Threefold Miller capacitance at the half-swing point: how the delay of a thin-film pull-down responds to changes

1. Statement

An n-channel transistor discharges an output node that was precharged to the supply voltage V_DD. The node has a capacitance C_L to ground and a coupling (Miller) capacitance C_M to the gate. If the gate steps from 0 to V_DD and no other device carries charge to or from the node, the transistor has removed the charge

Q₅₀ = (C_L + 3C_M)V_DD/2   (1)

when the output crosses V_DD/2. Over the full swing it removes

Q_full = (C_L + 2C_M)V_DD.   (2)

Relative to C_L, the coupling capacitance counts three times at the half-swing point and twice over the full swing. If the current keeps a constant value I up to the crossing, the delay is

t_c = (C_L + 3C_M)V_DD/(2I).   (3)

For a square-law transistor with saturation current I and threshold voltage V_T, the delay is

t₅₀ = [gC_L + (g + 2)C_M]V_DD/(2I),   (4)

where, with v = V_T/V_DD,

g = 2v + (1 − v) ln(3 − 4v) for 0 ≤ v ≤ 1/2, and g = 1 for 1/2 ≤ v < 1.   (5)

The weight of C_M relative to C_L in this delay is m = 1 + 2/g. It equals 3 for v ≥ 1/2 and falls to 2.82 at v = 0.

2. Premises

(i) Before the step the gate is at 0 and the output at V_DD. The source is grounded. The opposing (precharge) device is off and carries no charge, even when the output is above V_DD.

(ii) C_L and C_M are constant. C_M is the parallel-plate capacitance of the gate–drain overlap, C_M = C_ox·W·L_ov. Here W is the channel width, L_ov the overlap length, and C_ox = ε_r·ε₀/t_ox the capacitance per area of a gate dielectric of thickness t_ox. No channel charge is assigned to the output node.

(iii) An ideal voltage source drives the gate voltage V_in, with a step at t = 0.

(iv) The drain current I_D follows the voltages without lag and is zero below threshold. At output voltage V, with overdrive U = V_in − V_T and 0 ≤ V_T < V_DD,

I_D = β(UV − V²/2) for V < U, and I_D = βU²/2 for V ≥ U (saturation).

The gain factor is β = μC_ox·W/L, with constant mobility μ and channel length L. After the step U = V_DD − V_T and I = βU²/2.

Equations (1) and (2) rest on premises (i) to (iii). Equations (4) and (5) use (iv) as well.

3. The question and its answers

A model amorphous oxide thin-film pull-down has an overlap of 2 µm and a supply of 5 V. Its other parameters are assumed: W = 40 µm, L = 5 µm, t_ox = 100 nm, ε_r = 4, μ = 10 cm²/(V s), V_T = 1 V and C_L = 200 fF. All numbers below belong to this model.

These values give C_M = 28.3 fF, I = 22.7 µA and Q₅₀ = 713 fC. Equation (3) gives t_c = 31.4 ns. With v = 0.20 and g = 1.031, equation (4) gives t₅₀ = 32.2 ns and m = 2.94.

By what factor does the delay change when each of the following changes is made alone? The column "reasoning" uses the ratio of charge to current, as in (3). The column "calculation" uses the square-law current, as in (4).

| Change | Factor by reasoning | Factor by calculation | New delay (ns) |
|---|---|---|---|
| (a) Overlap halved | 0.851 | 0.853 | 27.5 |
| (b) Width doubled | 0.649 | 0.647 | 20.8 |
| (c) 20 fF added from output to ground | 1.070 | 1.071 | 34.5 |
| (c′) 20 fF added from output to gate | 1.211 | 1.208 | 38.9 |
| (d) Supply lowered to 2 V | 6.40 | 6.25 | 201 |
| (e) Output clamped so that it cannot exceed V_DD | 0.801 | 0.806 | 26.0 |
| (f) Step replaced by a ramp of 20 ns | 1.148 | 1.145 | 36.9 |

In each row the two factors agree on the direction of the change and differ by less than 3 %.

4. Proof of the statement

Charge. The charge on the capacitor plates joined to the output node is

q_n = C_L·V + C_M(V − V_in).   (6)

Write C_T = C_L + C_M. Before the step q_n = C_T·V_DD. By premise (i), any later decrease of q_n is charge that has passed through the pull-down. When the gate is at V_DD and the output has fallen by a fraction f of the supply, V = (1 − f)V_DD, equation (6) gives q_n = (1 − f)C_L·V_DD − fC_M·V_DD. The charge removed is therefore

Q(f) = fC_L·V_DD + (1 + f)C_M·V_DD = fV_DD[C_L + (1 + 1/f)C_M].   (7)

Setting f = 1/2 gives (1), and f = 1 gives (2). The factor three is a ratio of voltage changes. The voltage across C_M goes from +V_DD to −V_DD/2, a change of 3V_DD/2, while the voltage across C_L changes by V_DD/2.

Overshoot. A finite current removes no charge during an instantaneous step, so q_n is the same just before and just after it. By (6) the output jumps to

V_pk = V_DD + C_M·V_DD/C_T.   (8)

In the model it rises 0.620 V above the supply.

Delay. After the step V_in is constant, and (6) gives C_T·dV/dt = −I_D. For a constant current the delay is Q₅₀/I, which is (3).

For the square law, divide the fall at V = V_DD. Above that level V ≥ U, so the transistor is saturated, and removing the overshoot takes the time C_T(V_pk − V_DD)/I = C_M·V_DD/I. The fall from V_DD to V_DD/2 takes the time gC_T·V_DD/(2I), where g is defined as the mean of I/I_D over that interval:

g = (2/V_DD) ∫ (I/I_D) dV, taken from V_DD/2 to V_DD.

The sum of the two times is (gC_T + 2C_M)V_DD/(2I), which is (4).

If v ≥ 1/2, then U ≤ V_DD/2, the whole interval is saturated and g = 1. If v < 1/2, the saturated part from U to V_DD contributes 2v to g. Below U,

I/I_D = U²/[V(2U − V)],

which has the antiderivative (U/2) ln[V/(2U − V)]. Taken from V_DD/2 to U and multiplied by 2/V_DD, it contributes (1 − v) ln(3 − 4v). This proves (5).

Below U the current can also be written I_D/I = 1 − (1 − V/U)². At fixed V this ratio falls as U rises, so g grows from 1 at v = 1/2 to ln 3 at v = 0. The weight m accordingly falls from 3 to 1 + 2/ln 3.

5. The changes, one at a time

The reasoning uses the share of Q₅₀ that is due to the coupling capacitance,

s = 3C_M/(C_L + 3C_M).

In the model s = 0.298, although C_M makes up 12.4 % of C_T.

(a) Overlap halved, at fixed channel length

Reasoning. The current is unchanged and C_M is halved. Half of the share s disappears from the charge, so the delay is multiplied by 1 − s/2 and falls by 14.9 %. Using the full-swing weight 2 in place of 3 would predict a fall of C_M/(C_L + 2C_M), or 11.0 %.

Calculation. With L_ov = 1.0 µm, C_M is 14.2 fF, and g is unchanged. Equation (4) gives 27.5 ns, a fall of 14.7 %. The delay is linear in the overlap, with a slope of 4.74 ns per µm.

The overlap L_ov is varied in the plot of the delay, with C_L = 200 fF, V_DD = 5 V and I = 22.7 µA held fixed. The constant-current delay (3), in which C_M has the weight 3, lies just below the square-law delay (4) and has nearly the same slope. With the full-swing weight 2 the line has only two thirds of the slope of (3) and falls further short as the overlap grows.

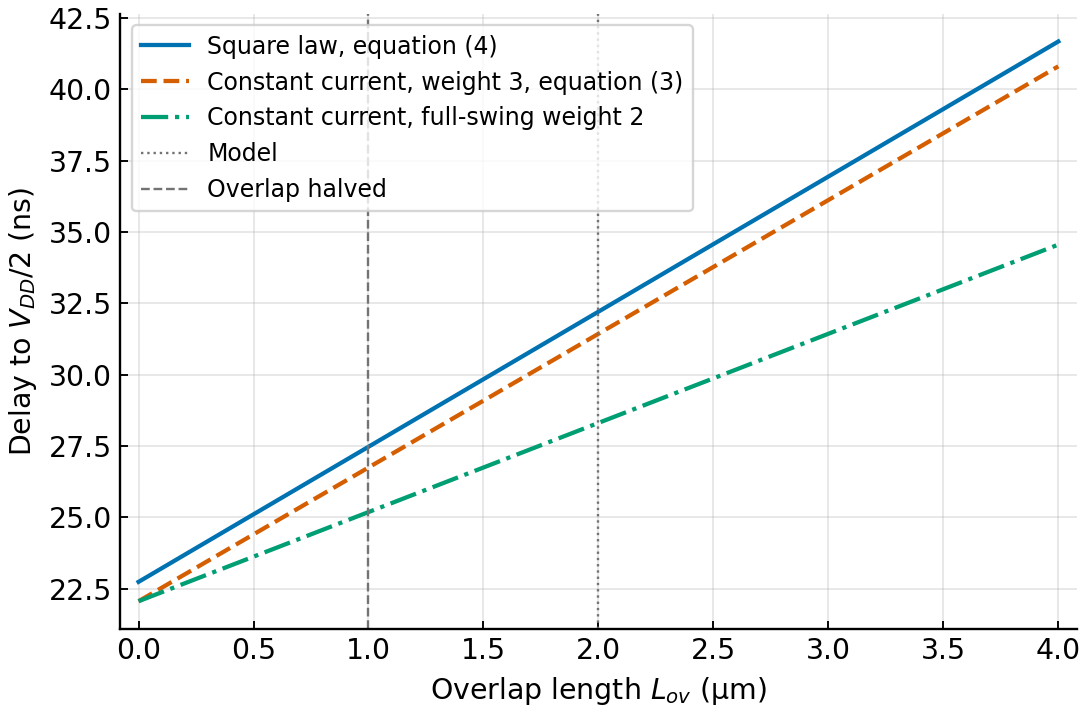

(b) Width doubled, at fixed C_L

Reasoning. The current doubles, but so does C_M, which multiplies the charge by 1 + s. The delay is multiplied by (1 + s)/2. It falls by 35.1 %, which is less than one half.

Calculation. Inserting the expressions for C_M and I into (4) separates the delay into two terms:

t₅₀ = gC_L·V_DD·L/(μC_ox·W·U²) + (g + 2)V_DD·L·L_ov/(μU²).   (9)

Doubling W halves the first term and leaves the second, giving 20.8 ns. The second term, 9.47 ns, is the limit of the delay as W grows without bound. Since W and C_ox enter (9) as a product, halving t_ox at fixed V_T and μ has the same effect as doubling W.

(c) and (c′) The same capacitance added in two places

Reasoning. A capacitance ΔC from output to ground adds ΔC·V_DD/2 to the charge. Placed between output and gate, it adds 3ΔC·V_DD/2. Both changes lengthen the delay, the second three times as much as the first. For ΔC = 20 fF the predicted increases are 7.02 % and 21.1 %.

Calculation. By (4) the increases are gΔC·V_DD/(2I) = 2.27 ns and (g + 2)ΔC·V_DD/(2I) = 6.69 ns. Their ratio is m = 2.94. It lies below 3 because the overshoot charge leaves at the full saturation current, whereas part of the remaining charge leaves at the smaller current that flows below V = U.

(d) Supply lowered from 5 V to 2 V

The precharge level and the height of the input step follow the supply, and V_T is unchanged.

Reasoning. Q₅₀ is proportional to V_DD and is multiplied by 0.40, so the share s stays the same. The current is proportional to (V_DD − V_T)² and is divided by 16. The loss of current outweighs the reduction in charge, and the delay is multiplied by 6.40.

Calculation. The new supply makes v = 1/2, so the transistor stays saturated down to the crossing. Then g = 1, equations (3) and (4) coincide, and the weight of C_M is 3. With I = 1.42 µA the delay is 201 ns, or 6.25 times the original. This factor is smaller than the reasoned one because the original delay exceeded its constant-current value t_c, while the new delay equals its own.

(e) Output clamped at the supply

Premise (i) is changed. The opposing device now acts as an ideal diode, which returns charge to the supply as soon as V would exceed V_DD and carries nothing below that level.

Reasoning. The output stays at V_DD during the step. By (6), q_n drops from C_T·V_DD to C_L·V_DD, so the charge C_M·V_DD leaves through the diode. The total charge leaving the node is still given by (1), but the pull-down's part is (C_L + C_M)V_DD/2. The weight of C_M falls from 3 to 1. The delay is multiplied by 1 − 2s/3 and falls by 19.9 %.

Calculation. The fall starts at V_DD instead of V_pk, so the overshoot time C_M·V_DD/I = 6.25 ns drops out. What remains is gC_T·V_DD/(2I) = 26.0 ns, a fall of 19.4 %.

(f) Input ramp in place of the step

Premise (iii) is changed. The gate rises linearly from 0 to V_DD in a time T_r, and the delay is counted from the instant T_r/2 at which the input crosses V_DD/2.

Reasoning. Equation (6) depends on the present voltages and not on their history. Equation (1) therefore still holds if the ramp ends before the output crosses V_DD/2. The change lies in the timing of the current. It is zero for the fraction v of the ramp. In saturation it then grows as the square of the time since threshold, with a mean of I/3. The charge removed during the ramp is

q_r = I·T_r(1 − v)/3.

A step would have removed the same charge by the end of the ramp had it come at the time T_r − T_r(1 − v)/3. That instant is later than T_r/2 by

Δt = T_r(1 + 2v)/6.   (10)

The delay thus grows. For T_r = 20 ns, Δt is 4.67 ns, or 14.8 % of t_c.

Calculation. Let q be the charge removed up to a given time during the ramp. By (6),

V = V_DD + (C_M·V_in − q)/C_T.

The saturation margin is then

V − (V_in − V_T) = V_DD + V_T − (C_L·V_in + q)/C_T.

It decreases with time, so the transistor is saturated throughout the ramp if the margin is not negative at the end. This requires q_r ≤ C_T·V_T + C_M·V_DD, that is,

T_r ≤ 3(C_T·V_T + C_M·V_DD)/[I(1 − v)].

The bound is 61.2 ns in the model, and the chosen ramp satisfies it.

Because I_D does not decrease during the ramp, V(t) is concave. It starts at V_DD and ends at or above V_DD − V_T, which exceeds V_DD/2 here, so no crossing occurs during the ramp. At the end of the ramp the node is in the state that the step response reaches at the time q_r/I, and from there the two responses are the same. The delay is therefore t₅₀ + Δt = 36.9 ns, an increase of 14.5 %.